# The tricritical point of the two-sublattice Ising metamagnet

## Model and result

**The signs.** $N$ spins $\sigma_i=\pm1$, each of moment $\mu$ along a field $B_0\ge0$, occupy two equivalent sublattices A and B. A spin has $z$ neighbours on the other sublattice and $z'$ on its own. With each bond counted once,

$$\mathcal H=J\sum_{\rm AB}\sigma_i\sigma_j-J'\sum_{\rm AA,\,BB}\sigma_i\sigma_j-\mu B_0\sum_i\sigma_i ,\qquad J>0,\quad J'>0. \tag{1}$$

The coupling $J$ is antiferromagnetic and $J'$ is ferromagnetic.

**The variables.** The sublattice averages of $\sigma_i$ are $m_A=m+s$ and $m_B=m-s$, where $m\ge0$ is the magnetisation and $s$ the staggered order parameter. A state is called ordered if $s\neq0$ and uniform if $s=0$. Define

$$\varepsilon=\frac{z'J'}{zJ},\qquad g=\frac{1-\varepsilon}{1+\varepsilon},\qquad k_BT_N=zJ+z'J',\qquad t=\frac{T}{T_N},\qquad h=\frac{\mu B_0}{k_BT_N}.$$

In units of $k_BT_N$ the couplings are $zJ=(1+g)/2$ and $z'J'=(1-g)/2$.

**Three kinds of point.** At a *tricritical point* a line of continuous transitions turns into a first-order line whose jump starts from zero. At a *critical end point* the continuous line stops on a first-order line whose jump is finite. At a *bicritical end point* a first-order line between two ordered states ends inside the ordered phase, and the two copies with opposite signs of $s$ become critical together.

**What is to be shown.** In mean-field theory the continuous transitions lie on the critical line

$$t=1-m_c^2,\qquad h_c=g\,m_c+t\operatorname{artanh}m_c , \tag{2}$$

where $m_c$ is the magnetisation at the transition. For $\varepsilon>3/5$ they end at a tricritical point $T_t=t_*T_N$, with

$$m_*^2=\frac1{3\varepsilon},\qquad t_*=1-\frac1{3\varepsilon}. \tag{3}$$

For $0<\varepsilon<3/5$ a critical end point and a bicritical end point take its place.

## First route: Landau expansion of a variational free energy

**Where the free energy comes from.** By the Gibbs–Bogoliubov inequality, $\langle\mathcal H\rangle-TS$ evaluated in any trial distribution is an upper bound on the free energy. Take independent spins with averages $m_A$ and $m_B$. There are $Nz/2$ bonds between the sublattices and $Nz'/4$ within each, so the exchange energy per spin is $\tfrac12zJ\,m_Am_B-\tfrac14z'J'(m_A^2+m_B^2)$. A spin of average $x$ has entropy $-k_BI(x)$, where

$$I(x)=\frac{1+x}2\ln\frac{1+x}2+\frac{1-x}2\ln\frac{1-x}2 .$$

With $m_Am_B=m^2-s^2$ and $m_A^2+m_B^2=2(m^2+s^2)$, the bound per spin in units of $k_BT_N$ is

$$\phi=\frac g2m^2-\frac12s^2-hm+\frac t2\big[I(m+s)+I(m-s)\big]. \tag{4}$$

It is to be minimised over both $m$ and $s$.

**The derivatives that will be needed.** Starting from $I'=\operatorname{artanh}x$,

$$I''=\frac1{1-x^2},\qquad I'''=\frac{2x}{(1-x^2)^2},\qquad I^{(4)}=\frac{2+6x^2}{(1-x^2)^3},$$

$$I^{(5)}=\frac{24x(1+x^2)}{(1-x^2)^4},\qquad I^{(6)}=\frac{24(1+10x^2+5x^4)}{(1-x^2)^5}.$$

Odd powers of $s$ cancel in (4), leaving $\phi=A_0+A_2s^2+A_4s^4+A_6s^6+O(s^8)$. The coefficients are functions of $m$:

$$A_0=\frac g2m^2-hm+tI,\qquad A_2=\frac{tI''-1}2,\qquad A_4=\frac{tI^{(4)}}{24},\qquad A_6=\frac{tI^{(6)}}{720}.$$

**The critical line.** The uniform state has a magnetisation $m_0$ fixed by $A_0'=0$, that is, $h=gm_0+t\operatorname{artanh}m_0$. It loses stability against $s$ when $A_2=0$, or $t=1-m_0^2$. These two relations are (2). At $m_c=0$ they give $h=0$ and $t=1$, which identifies $T_N$ as the Néel temperature. On the critical line

$$A_0''=g+1=\frac1p,\qquad p=\frac{1+\varepsilon}2 .$$

This curvature is positive, so by the implicit function theorem the minimising $m$ is a smooth function of $s^2$ nearby.

**Why $m$ must be allowed to move.** The coefficient $A_4$ is positive for every $m$, so a change of sign of the quartic term has to come from the shift $\delta=m-m_0$ that accompanies ordering at fixed field. Count $\delta$ as of order $s^2$ and sort the terms:

$$\begin{aligned}\phi-A_0={}&A_2s^2+\Big[\tfrac12A_0''\delta^2+A_2'\,\delta s^2+A_4s^4\Big]\\&+\Big[\tfrac16A_0'''\delta^3+\tfrac12A_2''\delta^2s^2+A_4'\,\delta s^4+A_6s^6\Big]+O(s^8).\end{aligned}\tag{5}$$

All coefficients are taken at $m_0$. The derivatives are formed at fixed $t$, and $1-m_c^2=t$ is inserted afterwards. On the critical line this gives

$$A_2'=\frac{m_c}t,\qquad A_4=\frac{1+3m_c^2}{12t^2},\qquad A_0'''=\frac{2m_c}t,$$

$$A_2''=\frac{1+3m_c^2}{t^2},\qquad A_4'=\frac{m_c(1+m_c^2)}{t^3},\qquad A_6=\frac{1+10m_c^2+5m_c^4}{30t^4}.$$

**The quartic term.** The first bracket of (5) is least at $\delta=-p\,m_cs^2/t$, so ordering lowers the magnetisation. Eliminating $\delta$ turns (5) into $a_2s^2+a_4s^4+a_6s^6+\dots$, with

$$a_4=A_4-\frac{A_2'^2}{2A_0''}=\frac{1+3m_c^2-3(1+\varepsilon)m_c^2}{12t^2}=\frac{1-3\varepsilon m_c^2}{12t^2}. \tag{6}$$

This vanishes at $m_c^2=1/(3\varepsilon)$, and (2) then gives (3).

**The sixth-order term needs no better $\delta$.** A correction of order $s^4$ to $\delta$ changes the first bracket at order $s^8$, because that bracket is stationary. Hence $a_6$ is the second bracket evaluated with the $\delta$ already found:

$$t^4a_6=-\frac{p^3m_c^4}3+\frac{p^2m_c^2(1+3m_c^2)}2-p\,m_c^2(1+m_c^2)+\frac{1+10m_c^2+5m_c^4}{30}.$$

Inserting $p$ and collecting powers of $m_c$,

$$t^4a_6=\frac1{30}+\frac{3\varepsilon^2-6\varepsilon-1}{24}\,m_c^2+\frac{\varepsilon(3+6\varepsilon-\varepsilon^2)}{24}\,m_c^4 .$$

At $m_c^2=1/(3\varepsilon)$ the last two terms add up to $(2\varepsilon-3)/54$, so

$$a_6=\frac{5\varepsilon-3}{135\,t_*^4}. \tag{7}$$

The threshold $\varepsilon=3/5$ is the zero of this coefficient.

**What the signs imply.** At fixed $t$, a small change of field moves $m_0$ by $p(h-h_c)$, so $a_2=p\,m_c(h-h_c)/t$ to first order. For $t>t_*$ we have $a_4>0$, and $s^2=-a_2/(2a_4)$ grows continuously as $h$ falls below $h_c$. At $t=t_*$ with $\varepsilon>3/5$, minimisation gives $s^4=-a_2/(3a_6)$, so $s\propto(h_c-h)^{1/4}$.

For small $\tau=t_*-t>0$, equation (6) reads $a_4=-\varepsilon\tau/(4t^2)$. An ordered minimum has the same free energy as the uniform state when

$$a_2+2a_4s^2+3a_6s^4=0,\qquad a_2+a_4s^2+a_6s^4=0 .$$

The solution is $s^2=-a_4/(2a_6)$ and $a_2=a_4^2/(4a_6)$. To leading order in $\tau$, the jump $s_1$ and the transition field $h_1$ are therefore

$$s_1^2=\frac{135\,\varepsilon\,t_*^2}{8(5\varepsilon-3)}\,\tau,\qquad h_1-h_c(t)=\frac{135\,\varepsilon^2t_*}{32\,m_*(1+\varepsilon)(5\varepsilon-3)}\,\tau^2 . \tag{8}$$

The jump starts from zero, and the first-order line leaves the curve (2) tangentially. The point (3) is thus tricritical for $\varepsilon>3/5$.

**Below the threshold.** For $1/3<\varepsilon<3/5$ the point (3) has $a_2=a_4=0$ and $a_6<0$, so the uniform state there is not a minimum of $\phi$. For $\varepsilon\le1/3$ the coefficient $a_4$ has no zero at positive temperature. The second route determines what happens in these two ranges.

## Second route: the magnetisation isotherm in closed form

**The molecular fields.** Replace the neighbours of each spin by their averages. In units of $k_BT_N$, a spin on A then feels the field $h-\tfrac12(1+g)m_B+\tfrac12(1-g)m_A=h-gm+s$, and a spin on B feels $h-gm-s$. A two-state spin in such a field has the averages

$$m\pm s=\tanh\frac{h-gm\pm s}{t}. \tag{9}$$

The task is to find $h$ as a function of $m$ at fixed $t<1$.

**A parameter that solves the equations.** Put $y=2s/t$ and $u=(h-gm)/t$, so that $m\pm s=\tanh(u\pm y/2)$, and take $y>0$. The sum and the difference give

$$m=\frac{\sinh2u}{\cosh2u+\cosh y},\qquad s=\frac{\sinh y}{\cosh2u+\cosh y}.$$

The subtraction theorem for the hyperbolic tangent gives $\tanh y=2s/(1-m^2+s^2)$. Solving this for $m^2$, and the formula for $s$ for $\cosh2u$, yields the ordered branch:

$$m^2=1-ty\coth y+\frac{t^2y^2}4,\qquad\cosh2u=\frac{2\sinh y}{ty}-\cosh y,\qquad h=gm+tu. \tag{10}$$

**The two ends of the branch.** The first formula factorises as $m^2=[\tanh(y/2)-s]\,[\coth(y/2)-s]$. The second factor is positive because $s<1$. The branch therefore covers $0<y\le y_0$, where $\tanh(y_0/2)=ty_0/2$. At $y_0$ both $m$ and $h$ vanish, which is the antiferromagnet in zero field. As $y\to0$, we find $m^2\to1-t$ and $u\to\operatorname{artanh}m$. The branch thus meets the uniform solution on the line (2).

**Which uniform states belong to the isotherm.** Add a small staggered field $\pm\eta$ to the numerators in (9) and linearise about $s=0$. The response is $s/\eta=(1-m^2)/(t-1+m^2)$. It is negative for $m<m_c$, and those uniform states are discarded as unstable. For $m\ge m_c$ the isotherm continues as $h=gm+t\operatorname{artanh}m$, with slope $g+t/(1-m^2)\ge g+1>0$.

**The slope of the ordered branch.** Introduce the Langevin function $L(y)=\coth y-1/y$, whose derivative $L'=1/y^2-1/\sinh^2y$ is positive. Differentiate (10), using $\sinh2u=2m\sinh y/(ty)$:

$$m\frac{dm}{dy}=\frac t2\Big(\frac{ty}2-L-yL'\Big),\qquad m\frac{du}{dy}=\frac12\Big(L-\frac{ty}2\Big).$$

On the branch $ty/2\le\tanh(y/2)=\coth y-1/\sinh y$. The first parenthesis is then at most $(y-\sinh y)/\sinh^2y$, which is negative, so $m$ falls steadily as $y$ grows. Combining the two derivatives according to $h=gm+tu$ gives

$$m\frac{dh}{dy}=\frac{\varepsilon\,t\,y}{2(1+\varepsilon)}\big[\Theta(y)-t\big],\qquad\Theta(y)=\frac{2L}y-\frac{1-\varepsilon}{\varepsilon}L' . \tag{11}$$

Hence $dh/dm$ has the sign of $t-\Theta(y)$. One function, independent of temperature, decides the stability of every isotherm.

**Every root of $\Theta=t$ lies on the branch.** The definition of $\Theta$ can be rearranged into

$$\Theta=\frac2y\tanh\frac y2-\Big(\frac1y-\frac1{\sinh y}\Big)^2-\frac{L'}\varepsilon .$$

The last two terms lower $\Theta$. A root therefore has $ty/2<\tanh(y/2)$, which means $y<y_0$.

**The point (3) as a diverging susceptibility.** With $q=y^2$, the series $L=y/3-y^3/45+2y^5/945-\dots$ gives

$$\Theta=1-\frac1{3\varepsilon}+c_1q-c_2q^2+O(q^3),\qquad c_1=\frac{3-5\varepsilon}{45\varepsilon},\qquad c_2=\frac{2(5-7\varepsilon)}{945\varepsilon}. \tag{12}$$

The ratio of $dm/dy$ to $dh/dy$ at $y\to0$ is the susceptibility just inside the ordered phase:

$$\frac{dm}{dh}=\frac{(1+\varepsilon)(4-3t)}{6\varepsilon\,[t-\Theta(0)]}.$$

It diverges and changes sign at $t=\Theta(0)=1-1/(3\varepsilon)$, where $m_c^2=1-t=1/(3\varepsilon)$. This is (3) again.

**The threshold holds for the whole branch.** Insert the partial-fraction expansion $L/y=\sum_{n\ge1}2/(q+n^2\pi^2)$ into $\Theta$ and differentiate term by term:

$$\frac{d\Theta}{dq}=\frac2\varepsilon\sum_{n=1}^\infty\frac{(3-5\varepsilon)\,n^2\pi^2-(1+\varepsilon)\,q}{(q+n^2\pi^2)^3}. \tag{13}$$

For $\varepsilon\ge3/5$ every term is negative at $q>0$, so $\Theta$ falls monotonically from $t_*$. For $\varepsilon<3/5$ it rises at first. In both cases $\Theta$ approaches zero from above, as $2/y$, at large $y$.

**The rule for choosing among states.** Let $F(m)=\int h(m)\,dm$ along the isotherm. The equilibrium state in an applied field $h$ is taken to minimise $F-hm$. Where the isotherm has a loop, this is Maxwell's equal-area rule.

**The case $\varepsilon>3/5$.** For $t\ge t_*$ the function $h(m)$ increases throughout. Each field then has one state, and the transition at $h_c$ is continuous. For $t<t_*$ there is one stretch of negative slope, ending at $m_c$, and the equal-area rule gives a jump from the ordered to the uniform branch.

To find its size, take $q$ of order $\tau=t_*-t$ and integrate (11):

$$h-h_c=D\Big(\tau q+\frac{c_1q^2}2\Big)+O(\tau^3),\qquad D=\frac{\varepsilon t}{4(1+\varepsilon)m_c}.$$

The ordered part of the loop has an area of order $\tau^3$. The uniform part has height and width of order $\tau^2$, so its area enters at order $\tau^4$. Since $m$ is linear in $q$ at leading order, the rule requires $h(q_1)$ to equal the mean of $h$ over $0<q<q_1$:

$$\tau q_1+\frac{c_1q_1^2}2=\frac{\tau q_1}2+\frac{c_1q_1^2}6 .$$

Thus $q_1=-3\tau/(2c_1)$ and $h_1-h_c=-3D\tau^2/(8c_1)$. With $s^2=t^2q/4$, these reproduce both formulas in (8).

**The case $\varepsilon<3/5$: the bicritical end point.** Now $\Theta$ takes its largest value $t_b$ at some $y_b>0$, and $t_b$ exceeds both $t_*$ and zero. At $t=t_b$ the isotherm is still monotonic, but $dh/dm$ and $d^2h/dm^2$ vanish at $y_b$, where $s\ne0$. Just below $t_b$ a small loop opens around $y_b$ and produces a jump between two ordered states. The same happens for the opposite sign of $s$, so this is the bicritical end point. The continuous transition at $h_c$ is still present at this temperature.

A maximum at finite $y$ appears in the plot of $\Theta(y)$ only below the threshold. The curves for an assumed ratio $\varepsilon$ of 0.8 and for $\varepsilon=3/5$ fall monotonically from their values $t_*$ at $y=0$, while the curve for an assumed ratio of 0.5 first rises to $t_b$ = 0.363 at $y_b$ = 1.93. An isotherm has $dh/dm<0$ wherever the curve lies above the level $t$, so on cooling the unstable stretch opens at $y=0$ in the first two cases and around $y_b$, inside the ordered phase, in the third.

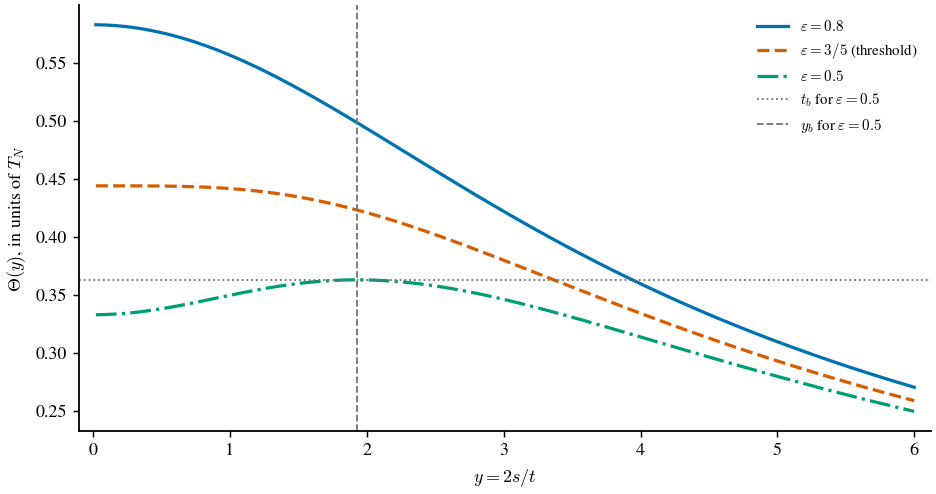

**The critical end point.** At the field $h_c$, the value of $F-h_cm$ on the ordered branch exceeds that of the critical state by

$$\Delta(y)=\int_0^y(h-h_c)\,\frac{dm}{dy'}\,dy' .$$

The critical state is the equilibrium state as long as $\Delta\ge0$ along the branch. For $t\ge t_b$ this holds, because $h<h_c$ and $dm/dy<0$.

At lower temperature $\Delta$ takes negative values. If $\varepsilon>1/3$, this is so at $t=t_*$, where $h>h_c$ for small $y$. If $\varepsilon\le1/3$, let $t\to0$ at fixed $s$. Then (10) gives $m\to1-s$ and $tu\to s$, so that $h-h_c\to(1-g)s>0$, and again $\Delta<0$.

For $t>t_*$, however, $\Delta$ is positive at small $y$. On cooling it therefore first touches zero at a finite $y_e$, at a temperature $t_e$ with $\max(t_*,0)<t_e<t_b$. There

$$h(y_e)=h_c,\qquad\Delta(y_e)=0 . \tag{14}$$

The critical state coexists with a state of finite $s$, which makes this a critical end point.

**How the two points separate.** Just below $\varepsilon=3/5$, the coefficient $c_1$ is small and positive, and $c_2$ is positive. For $q$ of order $c_1$ and $t-t_*$ of order $c_1^2$, equations (11) and (12) give at leading order

$$h-h_c=D\Big[(t_*-t)\,q+\frac{c_1q^2}2-\frac{c_2q^3}3\Big].$$

The conditions (14) become $t-t_*=c_1q/2-c_2q^2/3$ and $t-t_*=c_1q/3-c_2q^2/6$, whence $q_e=c_1/c_2$. The maximum of $\Theta$ lies at $q_b=c_1/(2c_2)$. Therefore

$$t_e-t_*=\frac{c_1^2}{6c_2},\qquad t_b-t_*=\frac{c_1^2}{4c_2}. \tag{15}$$

The two temperatures separate as $(3-5\varepsilon)^2$ and merge at $\varepsilon=3/5$, $t=4/9$. At that point $h_c-h\propto q^3$, so $s\propto(h_c-h)^{1/6}$.

## A model in kelvin and tesla

**The parameters.** Take a model metamagnet with an assumed $T_N$ of 2.5 K and an assumed moment of 10 Bohr magnetons per spin. Consider two assumed coupling ratios, 0.8 and 0.5, one on each side of the threshold. The tricritical point follows from (2) and (3), the bicritical end point from the maximum of $\Theta$ together with (10), and the critical end point from a numerical solution of (14).

| $\varepsilon$ | Point | $T$ (K) | $B_0$ (T) | $m$ | $s$ |
|---|---|---|---|---|---|
| 0.8 | tricritical | 1.46 | 0.1933 | 0.645 | 0 |
| 0.5 | bicritical end point | 0.909 | 0.2463 | 0.626 | 0.351 |
| 0.5 | critical end point, critical state | 0.890 | 0.2460 | 0.802 | 0 |
| 0.5 | critical end point, coexisting state | 0.890 | 0.2460 | 0.459 | 0.535 |

**What (3) means for the smaller ratio.** There it gives 0.833 K, which is below the critical end point. The zero of $a_4$ then lies on a part of the curve (2) where an ordered state has lower free energy.

## What each route assumes

**Common premises.** Both routes use the Hamiltonian (1) with constant positive couplings, and $B_0$ is the field that acts on the spins. Both take the averages to be the same on all sites of a sublattice, and both drop correlations between different spins. The lattice then enters through the products $zJ$ and $z'J'$. Equations (2) and (3), the threshold $3/5$ and the exponents found above are results under these premises.

**The first route.** It treats the least value of the variational bound (4) as the free energy. It expands about the uniform state, which requires $m_c<1$ and small $s$, and it eliminates $m$, which requires $A_0''>0$. Stopping at sixth order near (3) requires $a_6>0$. The argument is local: to read it as a phase diagram, one must assume that no minimum at large $s$ lies lower.

**The second route.** It assumes the self-consistency equations (9), discards uniform states of negative staggered response, and selects the equilibrium state by minimising $F-hm$. The branch (10), the slope (11) and the sign argument (13) hold for all $s$ on the branch. Small $s$ enters in the limiting laws (8) and (15) and in the exponents.

**How the premises are related.** The conditions $\partial\phi/\partial m\pm\partial\phi/\partial s=0$ read $t\operatorname{artanh}(m\pm s)=h-gm\pm s$, which is (9). The agreement of the routes therefore checks the two calculations within one mean-field premise.

At fixed $m<m_c$, the state $s=0$ is a local maximum of $\phi$, and the branch (10) supplies the single stationary point with $s>0$, which is the minimum. For $m\ge m_c$ the minimum is at $s=0$. Thus $F-hm$ equals the minimum of (4) over $s$, up to a term independent of $m$. The monotonic isotherm found for $\varepsilon>3/5$ and $t\ge t_*$ then proves what the first route assumes: no distant minimum undercuts the critical line before it reaches $T_t=T_N\,[1-1/(3\varepsilon)]$.